\section{Threshold pH of the critical-ionisation model}

\subsection{Model and result}

A novolac oligomer carries $n$ phenol groups and is in contact with aqueous tetramethylammonium hydroxide (TMAH). The solution is a reservoir that fixes the pH. Each group is ionised or neutral, independently of the others, and all groups have the same acidity constant. With $\mathrm{pH}=-\log_{10}a_{\mathrm H^+}$ and $K_a=a_{\mathrm H^+}[\mathrm{ArO^-}]/[\mathrm{ArOH}]$, where $K_a$ is taken relative to unit activity, the probability that a group is ionised is
\begin{equation}
\alpha=\frac{1}{1+10^{\,\mathrm pK_a-\mathrm{pH}}}.
\label{eq:alpha}
\end{equation}
The natural variable is the scaled distance from $\mathrm pK_a$,
\begin{equation}
x=\ln 10\,(\mathrm{pH}-\mathrm pK_a)=\ln\frac{\alpha}{1-\alpha},
\qquad \frac{d\alpha}{dx}=\alpha(1-\alpha).
\label{eq:x}
\end{equation}

A chain counts as soluble when at least $m=nf$ of its groups are ionised. The critical fraction $f$ is fixed, with $0<f<1$, and $n$ runs through values for which $nf$ is an integer. The number $N$ of ionised groups is binomial, so the soluble fraction of an ensemble of such chains is
\begin{equation}
P_n(x)=\Pr(N\ge m)=\sum_{j=m}^{n}\binom nj\alpha^j(1-\alpha)^{n-j}.
\label{eq:P}
\end{equation}
Define
\begin{equation}
x^*=\ln\frac{f}{1-f},\qquad s=\frac{1}{\sqrt{nf(1-f)}} .
\label{eq:xs}
\end{equation}
The claim is that, for every fixed real $u$,
\begin{equation}
\lim_{n\to\infty}P_n(x^*+su)=\Phi(u),\qquad
\Phi(u)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{u}e^{-w^2/2}\,dw .
\label{eq:claim}
\end{equation}
Division by $\ln 10$ converts $x$ to pH. The limiting profile is therefore a cumulative normal distribution with centre and standard width
\begin{equation}
\boxed{\;\mathrm{pH}^*=\mathrm pK_a+\log_{10}\frac{f}{1-f},\qquad
\sigma_{\mathrm{pH}}=\frac{1}{\ln 10\,\sqrt{nf(1-f)}}\;}
\label{eq:result}
\end{equation}

The centre is also the large-$n$ threshold of the median chain. Let $x_{1/2}$ be the point where $P_n=1/2$. It is unique, because $P_n$ rises continuously and strictly from 0 to 1. For any $\varepsilon>0$, \eqref{eq:claim} gives $P_n(x^*-s\varepsilon)\to\Phi(-\varepsilon)<1/2$ and $P_n(x^*+s\varepsilon)\to\Phi(\varepsilon)>1/2$. Hence $|x_{1/2}-x^*|<\varepsilon s$ for all sufficiently large $n$: the distance of the median threshold from $x^*$ vanishes faster than the width. It remains to prove \eqref{eq:claim}, which is done twice.

\subsection{First derivation: fluctuations of the ionised count}

This route fixes the pH and asks how the count $N$ is distributed. As a sum of $n$ independent variables, each equal to 1 with probability $\alpha$ and to 0 otherwise, it has
\begin{equation}
\langle N\rangle=n\alpha,\qquad \operatorname{var}N=n\alpha(1-\alpha).
\label{eq:moments}
\end{equation}

Choose the pH so that $x=x^*+su$. At $x^*$ the ionisation probability is $f$, and by \eqref{eq:x} its slope there is $f(1-f)$. The second derivative, $\alpha(1-\alpha)(1-2\alpha)$, is bounded in magnitude by $1/4$. Taylor's theorem then gives
\begin{equation}
\alpha=f+f(1-f)\,su+O(s^2).
\label{eq:taylor}
\end{equation}
Since $ns^2=1/[f(1-f)]$ does not depend on $n$, multiplication by $n$ leaves a bounded remainder:
\begin{equation}
n\alpha-m=nf(1-f)\,su+O(1)=u\sqrt{nf(1-f)}+O(1).
\label{eq:excess}
\end{equation}
The standard deviation of the count follows from the same expansion,
\begin{equation}
\sqrt{n\alpha(1-\alpha)}=\sqrt{nf(1-f)}\,\bigl[1+O(n^{-1/2})\bigr].
\label{eq:sd}
\end{equation}
Measured in standard deviations from the mean, the critical count therefore lies at
\begin{equation}
z_n=\frac{m-n\alpha}{\sqrt{n\alpha(1-\alpha)}}=-u+O(n^{-1/2}).
\label{eq:z}
\end{equation}

The central limit theorem must be applied with care, because $\alpha$ changes with $n$ through $s$. The Berry--Esseen theorem supplies a bound that covers this case. For Bernoulli variables it states that the distribution function of the standardised count differs from $\Phi$ by at most $C/\sqrt{n\alpha(1-\alpha)}$ at every argument, with $C$ a numerical constant. Because $\Phi$ is continuous, the same bound holds for the probability of lying strictly below an argument. As $\alpha\to f$ and $0<f<1$, the bound is $O(n^{-1/2})$, and
\begin{equation}
P_n(x^*+su)=1-\Pr(N<m)=1-\Phi(z_n)+O(n^{-1/2})=\Phi(u)+O(n^{-1/2}).
\label{eq:end1}
\end{equation}
The last step uses \eqref{eq:z}, the bounded slope of $\Phi$ and $1-\Phi(-u)=\Phi(u)$. This proves \eqref{eq:claim}.

The width is thus a ratio. The ionised fraction fluctuates by $\sqrt{f(1-f)/n}$, and the titration curve converts a change of fraction into a change of pH through its slope $\ln 10\,f(1-f)$. The quotient of the two is $\sigma_{\mathrm{pH}}$.

\subsection{Second derivation: the distribution on the pH axis}

This route works with the slope of the soluble fraction along the pH axis and needs no limit theorem for the count. Let
\begin{equation}
T_j=j\binom nj\alpha^{j-1}(1-\alpha)^{n-j}.
\label{eq:T}
\end{equation}
The identity $(n-j)\binom nj=(j+1)\binom n{j+1}$ shows that the derivative of the $j$th term of \eqref{eq:P} with respect to $\alpha$ is $T_j-T_{j+1}$. The sum telescopes, and $T_{n+1}=0$, so $dP_n/d\alpha=T_m$. Multiplying by $d\alpha/dx$ and writing $k=n-m+1$ gives
\begin{equation}
p_n(x)=\frac{dP_n}{dx}=\frac{\Gamma(m+k)}{\Gamma(m)\Gamma(k)}\,\alpha^{m}(1-\alpha)^{k}.
\label{eq:density}
\end{equation}
This function is positive and integrates to 1, because $P_n$ rises from 0 to 1. It is the probability density whose cumulative distribution is the dissolution profile.

Its moment generating function follows from $e^{tx}=[\alpha/(1-\alpha)]^t$ and $dx=d\alpha/[\alpha(1-\alpha)]$, which turn the integral into a beta function. For $-m<t<k$,
\begin{equation}
M_n(t)=\int_{-\infty}^{\infty}e^{tx}p_n(x)\,dx=\frac{\Gamma(m+t)\,\Gamma(k-t)}{\Gamma(m)\,\Gamma(k)} .
\label{eq:mgf}
\end{equation}
The first two derivatives of $\ln M_n$ at $t=0$ are the mean $\mu_n$ and the variance $v_n$ of the profile:
\begin{equation}
\mu_n=\psi(m)-\psi(k),\qquad v_n=\psi'(m)+\psi'(k),
\label{eq:cumulants}
\end{equation}
where $\psi=(\ln\Gamma)'$. These formulas hold for every integer $n$ and $m$ with $1\le m\le n$.

For large argument, $\psi(z)=\ln z-1/(2z)+O(z^{-2})$ and $\psi'(z)=1/z+1/(2z^2)+O(z^{-3})$. The recurrence $\psi(z+1)=\psi(z)+1/z$ and its derivative reduce the argument $k=n(1-f)+1$ to $n(1-f)$. Insertion with $m=nf$ gives
\begin{align}
\mu_n&=\ln\frac{f}{1-f}-\frac{1}{2nf(1-f)}+O(n^{-2})=x^*-\frac{s^2}{2}+O(n^{-2}),
\label{eq:mu}\\
v_n&=\frac{1}{nf}+\frac{1}{n(1-f)}+O(n^{-2})=s^2+O(n^{-2}).
\label{eq:v}
\end{align}
The mean converges to $x^*$, and the standard deviation of the profile itself has the leading form $s$.

The shape follows from the third derivative,
\begin{equation}
\frac{d^3\ln M_n}{dt^3}=\psi''(m+t)-\psi''(k-t).
\label{eq:third}
\end{equation}
Fix $\tau$ and consider $|t|\le|\tau|/\sqrt{v_n}=O(n^{1/2})$. Both arguments in \eqref{eq:third} then grow in proportion to $n$. Since $\psi''(z)=O(z^{-2})$, the third derivative is $O(n^{-2})$ over this whole interval. Taylor's theorem for the standardised variable $(x-\mu_n)/\sqrt{v_n}$ gives
\begin{equation}
\ln M_n\!\left(\frac{\tau}{\sqrt{v_n}}\right)-\frac{\mu_n\tau}{\sqrt{v_n}}
=\frac{\tau^2}{2}+O\!\left(v_n^{-3/2}n^{-2}\right)=\frac{\tau^2}{2}+O(n^{-1/2}).
\label{eq:normal}
\end{equation}
The limit $\tau^2/2$ is the logarithm of the moment generating function of a standard normal variable. By the continuity theorem for moment generating functions, the standardised profile converges to $\Phi$. Finally, \eqref{eq:mu} and \eqref{eq:v} give $(\mu_n-x^*)/s\to0$ and $\sqrt{v_n}/s\to1$, so $\mu_n$ and $\sqrt{v_n}$ may be replaced by $x^*$ and $s$. This is \eqref{eq:claim} again.

\subsection{Oligomers of 8 to 20 units}

Take a model novolac with an assumed $\mathrm pK_a$ of 10 and an assumed critical fraction $f$ of 0.75. Equation \eqref{eq:result} places the threshold at pH 10.477 for every chain length. The table sets the leading width beside two finite-$n$ quantities: the pH at which \eqref{eq:P} equals one half, and the standard deviation $\sqrt{v_n}/\ln 10$ from \eqref{eq:cumulants}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $m$ & pH at $P_n=1/2$ & $\sqrt{v_n}/\ln 10$ & $\sigma_{\mathrm{pH}}$ \\
\hline
8 & 6 & 10.326 & 0.330 & 0.355 \\
12 & 9 & 10.373 & 0.275 & 0.290 \\
16 & 12 & 10.398 & 0.241 & 0.251 \\
20 & 15 & 10.413 & 0.217 & 0.224 \\
\hline
\end{tabular}
\end{center}

In this model the half-soluble pH lies below $\mathrm{pH}^*$ in each row and rises towards it as the chain lengthens. Its distance from $\mathrm{pH}^*$ is smaller than the standard deviation in each row. The leading formula overestimates the standard deviation in all four rows.

At half height, the exact profile lies closer to its normal approximation for $n=20$ than for $n=8$. The exact curves show \eqref{eq:P} against pH, and the normal curves have the centre and width of \eqref{eq:result}, all with $\mathrm pK_a=10$ and $f=0.75$. The vertical line marks $\mathrm{pH}^*$, where both normal curves pass through one half.

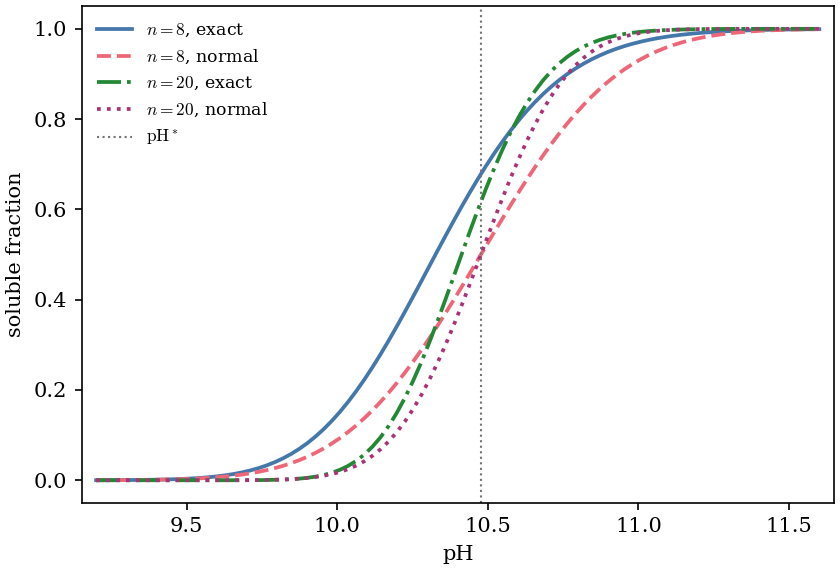

The threshold can also be stated as a concentration of free hydroxide. For an ideal solution with an assumed ionic product of water $\mathrm pK_w$ of 14, and with $c^\circ=1$ mol/L,
\begin{equation}
c_{\mathrm{OH}}=c^\circ\,10^{\,\mathrm{pH}-\mathrm pK_w},
\qquad d\ln c_{\mathrm{OH}}=\ln 10\;d\,\mathrm{pH}=dx .
\label{eq:oh}
\end{equation}
The threshold concentration is 0.300 mmol/L. By \eqref{eq:oh}, $s$ is the standard width in $\ln c_{\mathrm{OH}}$, so one leading width multiplies the free hydroxide concentration by $e^s$. This factor is 2.26 for $n=8$ and 1.68 for $n=20$.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item the groups of a chain ionise independently, with one common $\mathrm pK_a$;
\item the reservoir holds the pH fixed while groups ionise;
\item all chains have the same $n$ and the same sharp criterion $N\ge nf$;
\item the soluble fraction is the equilibrium probability of meeting that criterion at a given instant;
\item $f$ stays fixed between 0 and 1 as $n$ grows, so that $nf$ and $n(1-f)$ both become large.
\end{itemize}

The first route uses independence in the variance \eqref{eq:moments} and in the Berry--Esseen theorem. It uses the titration curve through its value and slope at the threshold and through a bounded second derivative. Large $n$ enters when the titration curve is linearised about the threshold and when the count is replaced by a normal variable. The route establishes the limiting profile and, from it, the median and the width.

The second route uses the binomial weights themselves, since the telescoping sum depends on them, and the logistic form of \eqref{eq:alpha}, which turns the generating function into a beta integral. Large $n$ enters after the mean and variance have been found, through the expansions of $\psi$ and its derivatives. The route therefore establishes, besides the limiting profile, the finite-$n$ mean and variance in \eqref{eq:cumulants}.